# Oxygen supply from carbon dioxide over a gallium oxide melt: response to changed growth conditions

## Question

A gallium oxide melt is held for crystal growth under carbon dioxide at a total pressure of 5 bar. No oxygen is added. Two equilibria set the composition of the gas:

$$\mathrm{CO_2 \rightleftharpoons CO+\tfrac12\,O_2}\qquad(\text{constant }K),$$

$$\mathrm{Ga_2O_3(l) \rightleftharpoons Ga_2O(g)+O_2}\qquad(\text{constant }K_G).$$

Use the following model. The gas is ideal, has the temperature of the melt, and leaves the chamber in equilibrium with it. Its species are CO₂, CO, O₂, Ga₂O and, where stated, inert argon. The melt is pure oxide and has unit activity at every pressure considered. Crucible and walls neither take up nor release any of these species. All pressures in the formulas are divided by the standard pressure $p^\circ=$ 1 bar, so that $K$ and $K_G$ are pure numbers.

The parameters in the table are assumed, and the two reaction enthalpies are taken to be independent of temperature. All numerical results are results of this model.

| Assumed parameter | Value |
|---|---|
| Reference temperature $T_0$ of the melt | 2100 K |
| $K$ at $T_0$ | 0.003 |
| $K_G$ at $T_0$ | 2 × 10⁻⁵ |
| Standard enthalpy $\Delta H$ of the CO₂ reaction | 280 kJ/mol |
| Standard enthalpy $\Delta H_G$ of the oxide reaction | 900 kJ/mol |

**(a)** Derive the pressures of O₂ and Ga₂O for weak dissociation. Evaluate them in the reference state described above, and state the conditions under which the formulas hold.

For each of the changes (b) to (f), predict by reasoning how the two pressures respond, and then calculate the size of the response. Follow also the oxide loss, defined as the moles of oxide carried away per mole of outgoing gas. Each change starts from the reference state.

**(b)** The pressure of the carbon dioxide is doubled.

**(c)** The feed is changed to equal parts of carbon dioxide and argon, (i) at the original total pressure, (ii) at twice that pressure.

**(d)** The temperature is raised by 50 K. Which carbon dioxide pressure would restore the original Ga₂O pressure?

**(e)** At the original total pressure, the feed contains (i) 1 mol % of oxygen, (ii) 2 mol % of carbon monoxide.

**(f)** The oxide is made more volatile: $K_G$ is multiplied by 100 at unchanged $K$ and temperature.

**(g)** Check the predictions against the complete balance of the model.

## Solution

### (a) The reference state

Write $c$, $m$, $y$ and $g$ for the relative partial pressures of CO₂, CO, O₂ and Ga₂O, and $P$ for the relative total pressure. Each Ga₂O molecule removes one formula unit from the melt, so the oxide loss is $x=g/P$. At unit oxide activity the law of mass action gives

$$K=\frac{m\sqrt y}{c},\qquad K_G=g\,y. \tag{1}$$

Conservation of atoms supplies a further relation. Let the feed have the mole fractions $f_{\mathrm{CO_2}}$, $f_{\mathrm{CO}}$, $f_{\mathrm{O_2}}$ and $f_{\mathrm{Ar}}$. Let $q$ be $P$ times the ratio of moles fed to moles leaving, so that an inert component of feed fraction $f$ leaves with partial pressure $fq$. The carbon balance is

$$c+m=(f_{\mathrm{CO_2}}+f_{\mathrm{CO}})\,q .$$

For each Ga₂O molecule formed, three oxygen atoms pass from the melt into the gas. The balance of oxygen atoms is therefore

$$2c+m+2y+g=(2f_{\mathrm{CO_2}}+f_{\mathrm{CO}}+2f_{\mathrm{O_2}})\,q+3g .$$

Subtracting twice the carbon balance and dividing by two leaves

$$y=\frac m2+g+\left(f_{\mathrm{O_2}}-\frac{f_{\mathrm{CO}}}{2}\right)q. \tag{2}$$

The three terms on the right belong to the carbon dioxide equilibrium, the decomposition of the oxide, and the oxygen excess of the feed. For pure carbon dioxide the last term vanishes.

Now make two approximations. First, the dissociation is weak, so that $c$ equals the pressure of the carbon dioxide supplied, here $P$. Second, the oxide releases much less oxygen than the carbon dioxide does, $g\ll y$. Equation (2) then reduces to $m=2y$, and (1) becomes $K=2y^{3/2}/c$. Hence

$$\boxed{\,y=\left(\frac{Kc}{2}\right)^{2/3},\qquad g=K_G\left(\frac{Kc}{2}\right)^{-2/3}.} \tag{3}$$

A subscript 0 marks the reference state. With $c=P_0$, the oxygen pressure $y_0$ corresponds to 0.0383 bar, the CO pressure to 0.0766 bar and the Ga₂O pressure $g_0$ to 5.22 × 10⁻⁴ bar. The oxide loss is $x_0=$ 1.04 × 10⁻⁴.

To find the conditions on (3), keep both omitted effects. For pure carbon dioxide, (2) gives $m=2(y-g)$, and the sum of the partial pressures gives $c=P_0-3y+g$. Define

$$u=\frac{y}{y_0},\qquad \delta=\frac{3y_0}{P_0},\qquad \varepsilon=\frac{g_0}{y_0}=\frac{K_G}{y_0^2}.$$

The first equation of (1) reads $y-g=Kc/(2\sqrt y)$. With $KP_0/2=y_0^{3/2}$ and $g=K_G/y$, division by $y_0$ turns it into

$$u-\frac{\varepsilon}{u}=\frac{1}{\sqrt u}\left[1-\delta\left(u-\frac{\varepsilon}{3u}\right)\right]. \tag{4}$$

Put $u=1+\eta$ and keep terms of first order in $\eta$, $\delta$ and $\varepsilon$. Then $\eta-\varepsilon=-\eta/2-\delta$, so that

$$u\approx1+\tfrac23(\varepsilon-\delta). \tag{5}$$

Equation (3) thus requires $\delta\ll1$ and $\varepsilon\ll1$. Depletion of the carbon dioxide lowers the oxygen pressure, and oxygen from the oxide raises it. In the reference state $\delta=$ 0.0230 and $\varepsilon=$ 0.0136, and (5) puts the oxygen pressure 0.62 % below $y_0$.

Under these two conditions, and with no O₂ or CO in the feed, the logarithmic differentials of (3) give the rules of response:

$$d\ln y=\tfrac23\,(d\ln K+d\ln c),\qquad d\ln g=d\ln K_G-d\ln y,\qquad d\ln x=d\ln g-d\ln P. \tag{6}$$

### (b) Doubling the carbon dioxide pressure

**Reasoning.** At fixed temperature the product $m\sqrt y$ is proportional to $c$ and must double. CO and O₂ are formed in the ratio two to one, so both pressures rise. With $m=2y$, the product $m\sqrt y=2y^{3/2}$ is of degree 3/2 in the oxygen pressure, so that pressure rises by less than a factor of two. The product $gy$ is fixed, and the Ga₂O pressure falls by the factor by which the oxygen pressure rises. The loss falls further than $g$, because the Ga₂O is also a smaller fraction of a denser gas.

**Calculation.** With $c=P$, the rules (6) give $y\propto P^{2/3}$, $g\propto P^{-2/3}$ and $x\propto P^{-5/3}$. At 10 bar,

$$\frac{y}{y_0}=2^{2/3},\qquad \frac{g}{g_0}=2^{-2/3},\qquad \frac{x}{x_0}=2^{-5/3}.$$

The oxygen pressure **rises by 58.7 %**, to 0.0608 bar. The Ga₂O pressure **falls by 37.0 %**, and the loss falls by 68.5 %. Halving the Ga₂O pressure would take a pressure factor of $2^{3/2}$, that is, 14.1 bar.

The degree of dissociation, $m/(c+m)\approx2y/P$, varies as $P^{-1/3}$ and falls by 20.6 %. This agrees with Le Chatelier's principle, since the dissociation increases the number of gas molecules. The melt nevertheless receives more protection, because its equilibrium contains the partial pressure of oxygen, which rises while the mole fraction falls. Both conditions on (3) improve, as $3y/P\propto P^{-1/3}$ and $g/y\propto P^{-4/3}$.

### (c) Introducing argon

**Reasoning.** Argon appears neither in the laws of mass action (1) nor in the oxygen balance (2). In (3) it acts through the carbon dioxide pressure, which for weak dissociation is $c=f_{\mathrm{CO_2}}P$. In case (i) argon displaces half of the carbon dioxide, so the oxygen pressure falls and the Ga₂O pressure rises. In case (ii) the carbon dioxide pressure keeps its reference value, so neither pressure changes, but the same Ga₂O pressure is now carried by twice as much gas.

**Calculation.** In case (i), $c=P_0/2$, and

$$\frac{y}{y_0}=2^{-2/3},\qquad \frac{g}{g_0}=\frac{x}{x_0}=2^{2/3}.$$

The oxygen pressure **falls by 37.0 %**. The Ga₂O pressure and the loss **rise by 58.7 %**. The ratio $g/y$ grows to 0.0343, so the second condition still holds.

In case (ii), $c=P_0$ and $P=2P_0$. Both partial pressures are **unchanged**, and the loss is **halved**. Comparison with (b), which has the same total pressure, separates the factor $2^{-5/3}$ found there into a factor $2^{-1}$ from dilution and a factor $2^{-2/3}$ from the larger oxygen supply.

Equation (3) cannot be continued to pure argon, because its ratio $g/y=K_G(Kc/2)^{-4/3}$ grows as $c$ falls. This ratio reaches one at

$$c_*=\frac{2K_G^{3/4}}{K},$$

which corresponds to 0.199 bar, and the second condition is equivalent to $(c_*/c)^{4/3}\ll1$. For pure argon, (2) gives $y=g$ directly, so $g=\sqrt{K_G}$, corresponding to 0.00447 bar. Replacing argon by carbon dioxide at the reference pressure therefore lowers the Ga₂O pressure by the factor $\sqrt{K_G}/g_0=\varepsilon^{-1/2}=$ 8.57.

The Ga₂O pressure from (3) is compared in the figure with that from the complete balance, equation (10) of part (g), for mixtures of carbon dioxide and argon at 2100 K and a total pressure of 5 bar. Well above $c_*$ the two curves agree and fall as $c^{-2/3}$. Below $c_*$ the oxide itself supplies most of the oxygen, and the complete result levels off at the pure-argon value of 0.00447 bar, whereas (3) continues to rise as the carbon dioxide is removed.

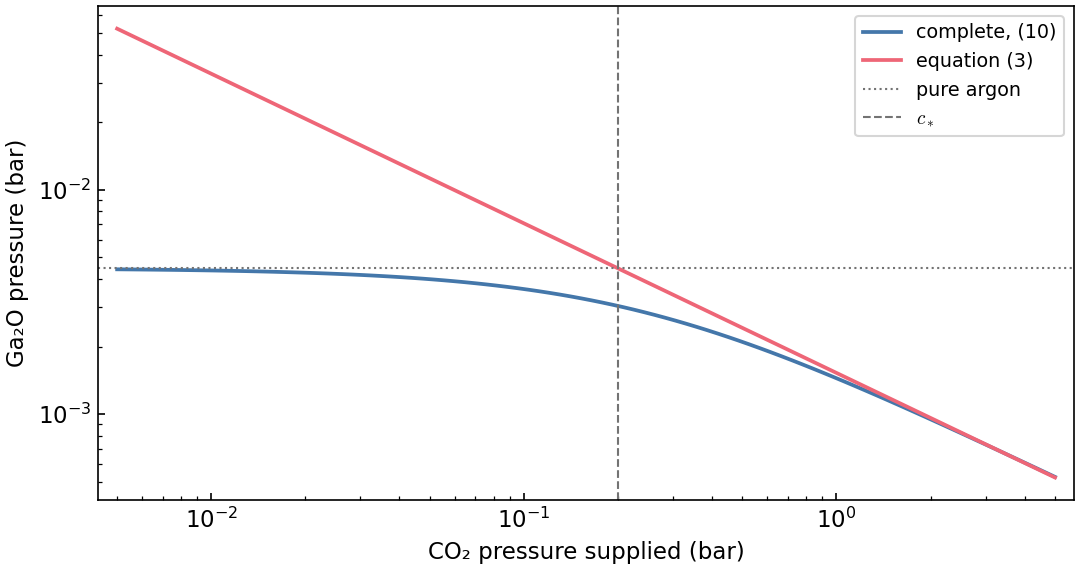

### (d) Raising the temperature

**Reasoning.** Both reactions of the model are endothermic, so both constants increase. The larger $K$ raises the oxygen pressure without any change of the feed: the supply adjusts itself in the direction that opposes decomposition of the melt. The larger $K_G$ acts on $g$ in the opposite direction. By (6), $K_G$ enters with weight one and $K$ with weight 2/3, so the sign of the response of $g$ is that of $\Delta H_G-\tfrac23\Delta H$. This difference is positive for the assumed enthalpies. The Ga₂O pressure rises, but by less than it would at a fixed oxygen pressure.

**Calculation.** The van 't Hoff equation, $d\ln K/dT=\Delta H/(RT^2)$ with $R$ the gas constant, and its counterpart for $K_G$ give at constant $c$

$$\frac{d\ln y}{dT}=\frac{2\,\Delta H}{3RT^2},\qquad \frac{d\ln g}{dT}=\frac{\Delta H_G-\tfrac23\Delta H}{RT^2}.$$

At $T_0$ these slopes are 0.509 % per kelvin and 1.95 % per kelvin. Integration to $T_1=$ 2150 K at constant enthalpies gives

$$\frac{y}{y_0}=e^{\frac23\Delta H\,\lambda},\qquad \frac{g}{g_0}=e^{(\Delta H_G-\frac23\Delta H)\lambda},\qquad \lambda=\frac1R\left(\frac1{T_0}-\frac1{T_1}\right). \tag{7}$$

The constant $K$ grows by a factor of 1.45 and $K_G$ by a factor of 3.32. The oxygen pressure **rises by 28.2 %**. The Ga₂O pressure and the loss **rise by a factor of 2.59**. In the new state $3y/P=$ 0.0295 and $g/y=$ 0.0275, so (3) remains applicable.

If the oxygen pressure were held at $y_0$, the Ga₂O pressure would follow $K_G$ and rise by the full factor of 3.32. The self-adjustment removes the fraction $2\Delta H/(3\Delta H_G)$, or 20.7 %, of the rise in $\ln g$.

To restore $g_0$ at $T_1$, the factor $(Kc)^{2/3}$ must grow in proportion to $K_G$. This means $c\propto K_G^{3/2}/K$, or

$$\frac{P}{P_0}=e^{(\frac32\Delta H_G-\Delta H)\lambda}.$$

The required carbon dioxide pressure is **20.8 bar**, which is 4.16 times the reference pressure.

### (e) Oxygen or carbon monoxide in the feed

**Reasoning.** At fixed $c$ and temperature, $m\sqrt y$ is constant. Added oxygen raises $y$ and must therefore lower $m$. The CO that disappears consumes part of the added oxygen, so the oxygen pressure rises by less than the amount added. The Ga₂O pressure falls.

Added carbon monoxide consumes oxygen, so $y$ falls and $g$ rises. A lower $y$ requires a higher $m$, so part of the added CO stays unoxidised. The oxygen pressure thus falls by less than complete oxidation of the addition would demand. In both directions the equilibrium weakens the disturbance.

**Calculation.** The relation $m=2y$ no longer holds, and the starting point is (2). For weak dissociation and small additions put $c\approx q\approx P_0$, and omit $g$ against $m/2$. Inserting $m/2=y_0^{3/2}/\sqrt y$ and dividing by $y_0$ gives

$$u-\frac1{\sqrt u}=s,\qquad s=\left(f_{\mathrm{O_2}}-\frac{f_{\mathrm{CO}}}{2}\right)\frac{P_0}{y_0}. \tag{8}$$

For positive $u$ the left side increases monotonically from $-\infty$ to $+\infty$, so each $s$ has one positive solution. With $w=\sqrt u$ it is the positive root of $w^3-sw-1=0$. Differentiation of (8) gives

$$\frac{du}{ds}=\frac{1}{1+\tfrac12u^{-3/2}},$$

which lies between zero and one and equals 2/3 at $s=0$. Of a very small oxygen addition, two thirds remain as O₂ and one third is consumed by CO.

In case (i) the added oxygen corresponds to 0.0500 bar, and $s=$ 1.30. The root of (8) is $u=$ 2.01. The oxygen pressure **rises to 0.0770 bar**, whereas simple addition to $y_0$ would give 0.0883 bar. Since $g/g_0=1/u$, the Ga₂O pressure and the loss **fall by 50.3 %**.

In case (ii), $s=$ −1.30 and the root is $u=$ 0.361. Complete oxidation of the added CO would need 0.0500 bar of oxygen, which is more than the reference gas contains. The oxygen pressure nevertheless stays finite and **falls to 0.0138 bar**. The Ga₂O pressure and the loss **rise by a factor of 2.77**. The omitted term is still small: $g/(m/2)=\varepsilon/\sqrt u=$ 0.0227.

The two additions have values of $s$ that are equal in size and opposite in sign. The factor by which CO raises $g$ exceeds the factor by which O₂ lowers it, so the response at this size of addition is not symmetric.

### (f) A more volatile oxide

**Reasoning.** A larger $K_G$ raises the Ga₂O pressure. According to (3), $g$ would grow in proportion and $y$ would stay fixed. But each Ga₂O molecule is released together with one O₂ molecule. Once this oxygen is comparable with the supply from the carbon dioxide, $y$ rises too, and $g=K_G/y$ grows less than proportionally.

**Calculation.** Let $k=$ 100 be the factor applied to $K_G$. The value $y_0$ does not contain $K_G$, so $\varepsilon$ is replaced by $\varepsilon'=k\varepsilon=$ 1.36. The second condition on (3) is violated. Keep the oxide term in (4) and retain weak dissociation by putting $\delta=0$. Multiplication by $u$ gives

$$u^2-\sqrt u=\varepsilon'. \tag{9}$$

The left side is negative for $0<u<1$ and increases from zero for $u\ge1$. There is thus one positive root, and it exceeds one. Its value is $u=$ 1.62. The oxygen pressure **rises by 62.4 %**. The Ga₂O pressure and the loss **rise by the factor $k/u=$ 61.6**, in place of the factor 100 that (3) would give.

Differentiating (9) and using $u^2=\sqrt u+\varepsilon'$ gives $d\ln u/d\ln\varepsilon'=\varepsilon'/(2\varepsilon'+\tfrac32\sqrt u)$. Therefore

$$\frac{d\ln g}{d\ln K_G}=1-\frac{\varepsilon'}{2\varepsilon'+\tfrac32\sqrt u}.$$

This exponent tends to one for small $\varepsilon'$, as in (3). It tends to 1/2 for large $\varepsilon'$, as in the result $g=\sqrt{K_G}$ for pure argon. In the changed state it is 0.706.

### (g) Check against the complete balance

Let $f_C=f_{\mathrm{CO_2}}+f_{\mathrm{CO}}$ be the fraction of the feed that carries carbon. By (1), $m/(c+m)=K/(K+\sqrt y)$, and the carbon balance gives $m=f_Cq\,K/(K+\sqrt y)$. The partial pressures add up to

$$P=(f_C+f_{\mathrm{Ar}})\,q+y+g=(1-f_{\mathrm{O_2}})\,q+y+g .$$

Solving for $q$ and inserting $m$, $q$ and $g=K_G/y$ in (2) leaves one equation for $y$:

$$y-\frac{K_G}{y}=\left[f_{\mathrm{O_2}}-\frac{f_{\mathrm{CO}}}{2}+\frac{f_C}{2}\,\frac{K}{K+\sqrt y}\right]\frac{P-y-K_G/y}{1-f_{\mathrm{O_2}}}. \tag{10}$$

Equation (10) uses the premises of the model and neither of the two approximations of (a). In the reference state its numerical solution is $y/y_0=$ 0.9939, compared with 0.9938 from (5).

The table gives each quantity as a ratio to its reference value. The predicted columns come from parts (b) to (f). The complete columns come from (10) and are divided by the solution of (10) for the reference state.

| Change | $y$, predicted | $y$, complete | $g$, predicted | $g$, complete | $x$, predicted |
|---|---|---|---|---|---|
| (b) pressure doubled | 1.59 | 1.58 | 0.630 | 0.631 | 0.315 |
| (c, i) argon replaces half | 0.630 | 0.638 | 1.59 | 1.57 | 1.59 |
| (c, ii) argon added | 1 | 1.003 | 1 | 0.997 | 1/2 |
| (d) temperature raised | 1.28 | 1.29 | 2.59 | 2.57 | 2.59 |
| (e, i) O₂ in the feed | 2.01 | 2.01 | 0.497 | 0.498 | 0.497 |
| (e, ii) CO in the feed | 0.361 | 0.361 | 2.77 | 2.77 | 2.77 |
| (f) $K_G$ raised | 1.62 | 1.62 | 61.6 | 61.7 | 61.6 |

Each predicted ratio of $y$ and $g$ agrees with the complete balance to within 2 %, and each predicted rise or fall has the correct sign. In case (c, ii), where (3) predicts no change, the complete balance changes the oxygen pressure by 0.26 %.

Among the changes examined, the oxygen addition gives the lowest Ga₂O pressure. Doubling the carbon dioxide pressure gives the lowest oxide loss per mole of outgoing gas, because it both raises the oxygen pressure and dilutes the Ga₂O.